\section*{Bohm speed for an isotropic electron energy distribution}

\subsection*{Statement}

Let cold, singly charged positive ions of mass $M$ enter a steady planar sheath in front of a wall that repels electrons. At the sheath edge let the electrons have an isotropic velocity distribution with energy probability function $g(E)$, where $E$ is the kinetic energy in volts. If the field returns the electrons to the plasma, the ion speed $u_s$ at the edge must satisfy $u_s\ge u_B$, with
\begin{equation}
u_B^2=\frac{2e}{M}\,
\frac{\displaystyle\int_0^\infty E^{1/2}g(E)\,dE}
{\displaystyle\int_0^\infty E^{-1/2}g(E)\,dE}.
\label{eq:result}
\end{equation}
If the ions reach the edge through a quasineutral presheath with drag, starting below the local value of this speed, then $u_s=u_B$.

\subsection*{Conventions}

The elementary charge $e$ is positive and $m$ is the electron mass. The coordinate $x$ points towards the wall. The potential $\phi$ is zero at the sheath edge, and $\eta=-\phi$ is the potential drop measured from the edge, so $\eta>0$ inside the sheath. Electron temperatures $T$ are in volts, so that $eT$ is an energy.

The function $g$ is normalised to the electron density. For an isotropic velocity distribution $f(v)$, the density is $\int_0^\infty 4\pi v^2f\,dv$. With $v=(2eE/m)^{1/2}$ one has
\begin{equation}
v^2\,dv=\frac12\left(\frac{2e}{m}\right)^{3/2}E^{1/2}\,dE ,
\end{equation}
and therefore
\begin{equation}
n_e=\int_0^\infty E^{1/2}g(E)\,dE,\qquad
g(E)=2\pi\left(\frac{2e}{m}\right)^{3/2}f(v).
\label{eq:norm}
\end{equation}
Thus $g$ is proportional to the velocity distribution itself, and $E^{1/2}g$ is the density per unit energy. A constant factor in $g$ cancels from \eqref{eq:result}.

\subsection*{Premises}

\begin{enumerate}
\item The sheath is steady and planar. Neither species collides or is created in it, and $\phi$ falls monotonically towards the wall.
\item The edge is the matching point in the limit of vanishing ratio of Debye length to presheath length. On the sheath scale, $n_i=n_e=n_s$ and $d\eta/dx\to0$ there.
\item All ions at a given position have the same velocity, directed along $x$.
\item Every electron that enters the sheath is reflected by its field. For a distribution that extends to unbounded energy, this is the idealisation of an unbounded wall potential drop.
\item The density $n_s$ is finite and positive. The function $g$ is continuously differentiable for $E\ge0$, and $|g'(E)|\le h(E)$ for some nonincreasing $h$ with finite $\int_0^\infty E^{1/2}h\,dE$.
\end{enumerate}
The presheath argument in Step 5 has further premises, stated there.

\subsection*{Proof}

\paragraph{Step 1: electron distribution inside the sheath.}
An electron at potential drop $\eta$ with $v_x>0$ came directly from the edge. One with $v_x<0$ also came from the edge and was turned back deeper in the sheath. In both cases the transverse velocity and the total energy are conserved, so its speed $v_s$ at the edge obeys
\begin{equation}
v_s^2=v^2+\frac{2e\eta}{m}.
\end{equation}
The steady collisionless Vlasov equation keeps $f$ constant along a trajectory. Since $f$ at the edge depends on speed alone, the distribution at $\eta$ is also isotropic, with energy probability function $g(E+\eta)$. By \eqref{eq:norm},
\begin{equation}
n_e(\eta)=\int_0^\infty E^{1/2}g(E+\eta)\,dE .
\label{eq:ne}
\end{equation}

\paragraph{Step 2: response of the electron density.}
For $\eta\ge0$, premise 5 gives $|g'(E+\eta)|\le h(E+\eta)\le h(E)$. The integrable bound $E^{1/2}h(E)$ permits differentiation under the integral, with a one-sided derivative at $\eta=0$:
\begin{equation}
\frac{dn_e}{d\eta}=\int_0^\infty E^{1/2}g'(E+\eta)\,dE .
\end{equation}
Integration by parts gives
\begin{equation}
\frac{dn_e}{d\eta}
=\Bigl[E^{1/2}g(E+\eta)\Bigr]_0^\infty
-\frac12\int_0^\infty E^{-1/2}g(E+\eta)\,dE .
\end{equation}
The bracket vanishes at $E=0$ because $g$ is finite. It also vanishes at infinity. Indeed, $h$ is integrable, so $g$ has a limit, which must be zero because $n_s$ is finite. Consequently
\begin{equation}
E^{1/2}|g(E)|\le E^{1/2}\int_E^\infty h(W)\,dW
\le\int_E^\infty W^{1/2}h(W)\,dW\to0 .
\end{equation}
At the edge this leaves
\begin{equation}
\left.\frac{dn_e}{d\eta}\right|_{0}
=-\frac12\int_0^\infty E^{-1/2}g(E)\,dE
=-\frac{n_s}{T_s},
\qquad
T_s=\frac{2\int_0^\infty E^{1/2}g\,dE}{\int_0^\infty E^{-1/2}g\,dE},
\label{eq:Ts}
\end{equation}
where the last equation defines the voltage $T_s$. The denominator is finite because $g$ is bounded near zero and $E^{-1/2}g\le E^{1/2}g$ for $E\ge1$ in volts. Hence, for small $\eta$,
\begin{equation}
\frac{n_e}{n_s}=1-\frac{\eta}{T_s}+o(\eta).
\label{eq:neexp}
\end{equation}

\paragraph{Step 3: response of the ion density.}
Ion continuity and energy conservation give
\begin{equation}
n_iu=n_su_s,\qquad
\frac12Mu^2=\frac12Mu_s^2+e\eta .
\end{equation}
Elimination of $u$ yields
\begin{equation}
\frac{n_i}{n_s}=\left(1+\frac{2e\eta}{Mu_s^2}\right)^{-1/2}
=1-\frac{e\eta}{Mu_s^2}+o(\eta).
\label{eq:ni}
\end{equation}

\paragraph{Step 4: condition for a sheath.}
Poisson's equation, written for $\eta=-\phi$, is
\begin{equation}
\varepsilon_0\frac{d^2\eta}{dx^2}=e(n_i-n_e).
\end{equation}
Multiplication by $d\eta/dx$ and integration from the edge, where the field vanishes, give
\begin{equation}
\frac{\varepsilon_0}{2}\left(\frac{d\eta}{dx}\right)^2
=e\int_0^\eta\bigl[n_i(\eta')-n_e(\eta')\bigr]\,d\eta' .
\label{eq:energy}
\end{equation}
The left side cannot be negative. From \eqref{eq:neexp} and \eqref{eq:ni},
\begin{equation}
n_i-n_e=n_s\left(\frac1{T_s}-\frac{e}{Mu_s^2}\right)\eta+o(\eta).
\label{eq:charge}
\end{equation}
Suppose that $Mu_s^2<eT_s$. The coefficient in \eqref{eq:charge} is then negative, and so is the right side of \eqref{eq:energy} for every sufficiently small $\eta>0$. A continuous potential that rises from $\eta=0$ to a positive wall value passes through these values, which is a contradiction. Therefore
\begin{equation}
u_s^2\ge\frac{eT_s}{M}=u_B^2 .
\label{eq:lower}
\end{equation}
Inserting $T_s$ from \eqref{eq:Ts} gives \eqref{eq:result}.

\paragraph{Step 5: equality from the presheath.}
Now let the presheath be steady, planar and quasineutral, without ion creation. Let the ions be a cold fluid with drag frequency $\nu>0$. Let the electron distribution depend on total energy alone and satisfy the regularity of premise 5 down to its lowest total energy. Step 2 then applies at every position with the local energy probability function. It defines a local $T$, equal to $T_s$ at the edge, and a local speed $c=(eT/M)^{1/2}$, equal to $u_B$ there. Let $u$ and $c$ be continuous up to the edge.

With $n=n_i=n_e$ and primes denoting $d/dx$, the equations are
\begin{equation}
(nu)'=0,\qquad
uu'=-\frac{e}{M}\phi'-\nu u,\qquad
n'=\frac{n}{T}\phi' .
\end{equation}
The first and third give $\phi'=Tn'/n=-Tu'/u$. Substitution into the second gives
\begin{equation}
uu'=\frac{c^2}{u}u'-\nu u
\quad\Longrightarrow\quad
(c^2-u^2)\,u'=\nu u^2 .
\label{eq:presheath}
\end{equation}
At an interior point with $u=c$ and finite $u'$, the left side would be zero while the right side would be $\nu c^2>0$. A smooth flow that starts with $0<u<c$ therefore keeps $u<c$ throughout the presheath. Its limit at the edge satisfies $u_s\le u_B$. Together with \eqref{eq:lower}, this gives
\begin{equation}
u_s=u_B .
\end{equation}

For constant $T$ and $\nu$, equation \eqref{eq:presheath} integrates to
\begin{equation}
x-x_s=-\frac{(u_B-u)^2}{\nu u},\qquad 0<u<u_B ,
\label{eq:profile}
\end{equation}
where $x_s$ is the edge position. This profile reaches $u_B$ at $x_s$ with infinite slope on the presheath scale. $\square$

\subsection*{Weight of slow electrons}

Let angle brackets denote the average over electrons at the edge, with density per unit energy $E^{1/2}g$. Then \eqref{eq:result} becomes
\begin{equation}
\frac12Mu_B^2=\frac{e}{\langle E^{-1}\rangle},
\qquad
\frac1{T_s}=\frac12\left\langle\frac1E\right\rangle .
\label{eq:harmonic}
\end{equation}
The directed ion energy at the Bohm speed is the harmonic mean of the electron kinetic energy. An electron of energy $E$ contributes to $1/T_s$ in proportion to $1/E$, so slow electrons carry the largest weight per particle.

\subsection*{Bi-Maxwellian electrons}

Let two Maxwellian groups have densities $n_c$ and $n_h$ at the sheath edge and temperatures $T_c<T_h$. Then
\begin{equation}
g(E)=\frac{2}{\sqrt\pi}\left(
\frac{n_c}{T_c^{3/2}}e^{-E/T_c}
+\frac{n_h}{T_h^{3/2}}e^{-E/T_h}\right).
\end{equation}
For either temperature $T$, the required integrals are
\begin{equation}
\int_0^\infty E^{1/2}e^{-E/T}dE=\frac{\sqrt\pi}{2}T^{3/2},
\qquad
\int_0^\infty E^{-1/2}e^{-E/T}dE=\sqrt\pi\,T^{1/2}.
\end{equation}
The numerator of \eqref{eq:result} is therefore $n_c+n_h$, and the denominator is $2(n_c/T_c+n_h/T_h)$. With the hot fraction $\beta=n_h/(n_c+n_h)$,
\begin{equation}
\frac1{T_s}=\frac{1-\beta}{T_c}+\frac{\beta}{T_h},
\qquad
u_B=\left(\frac{eT_s}{M}\right)^{1/2}.
\label{eq:bimax}
\end{equation}
For $\beta=0$ this reduces to the Maxwellian result $u_B=(eT_c/M)^{1/2}$.

The temperature defined by the mean energy is instead
\begin{equation}
T_{\mathrm{eff}}=\frac23\langle E\rangle=(1-\beta)T_c+\beta T_h .
\end{equation}
Since $T_s$ is the weighted harmonic mean and $T_{\mathrm{eff}}$ the weighted arithmetic mean of the same two temperatures, $T_s<T_{\mathrm{eff}}$ for $0<\beta<1$.

At $u_s=u_B$ the linear term in \eqref{eq:charge} vanishes, and the sign of the space charge follows from the next order. The electron density is $n_e/n_s=(1-\beta)e^{-\eta/T_c}+\beta e^{-\eta/T_h}$. Expanding it and \eqref{eq:ni} to second order gives
\begin{equation}
\frac{n_i-n_e}{n_s}=\frac{3-q}{2}\,\frac{\eta^2}{T_s^2}+O(\eta^3),
\qquad
q=T_s^2\left(\frac{1-\beta}{T_c^2}+\frac{\beta}{T_h^2}\right).
\label{eq:second}
\end{equation}
For $q<3$ the space charge just inside the sheath is positive, and \eqref{eq:energy} permits the potential to leave the edge at the Bohm speed.

\subsection*{Numerical illustration}

Consider a model of a low-pressure argon reactor with Ar$^+$ ions of mass 39.95 amu. At the sheath edge, assume a cold group at $T_c=$ 1 V, a hot group at $T_h=$ 4 V and a hot density fraction $\beta=$ 0.2. The premises above are taken to hold.

Equation \eqref{eq:bimax} gives $T_s=$ 1.18 V and
\begin{equation}
u_B=1.69\ \mathrm{km\,s^{-1}} .
\end{equation}
The directed ion energy at the edge is $eT_s/2$, or 0.588 eV. The cold group supplies 94.1\% of $1/T_s$.

The mean energy gives $T_{\mathrm{eff}}=$ 1.60 V. Using this value in place of $T_s$ would give a speed of 1.97 km/s, which is 16.6\% above the Bohm speed of the model. In \eqref{eq:second}, $q=$ 1.12, which is below 3, so the space charge just inside the sheath is positive at $u_s=u_B$.

The Bohm speed $u_B$ lies below the mean-energy estimate $(eT_{\mathrm{eff}}/M)^{1/2}$ at every hot fraction $0<\beta<1$, as the plot against $\beta$ shows for Ar$^+$ ions with $T_c=$ 1 V and $T_h=$ 4 V held fixed. The two speeds coincide at the ends, where only one group is present. In between, the estimate rises early, whereas $u_B$ stays close to its cold-group value at small $\beta$ and makes most of its rise in the upper half of the range.

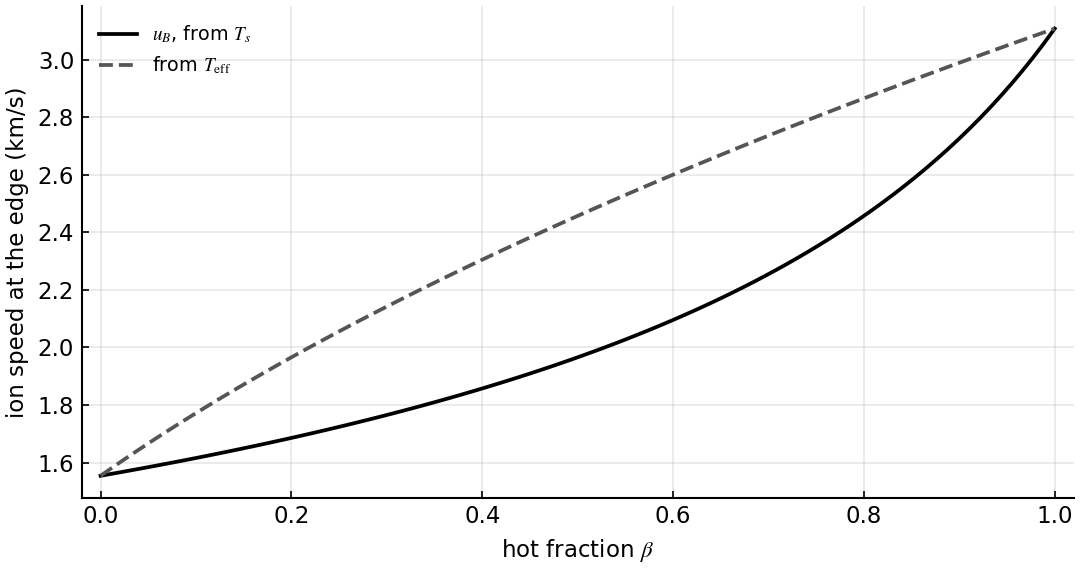

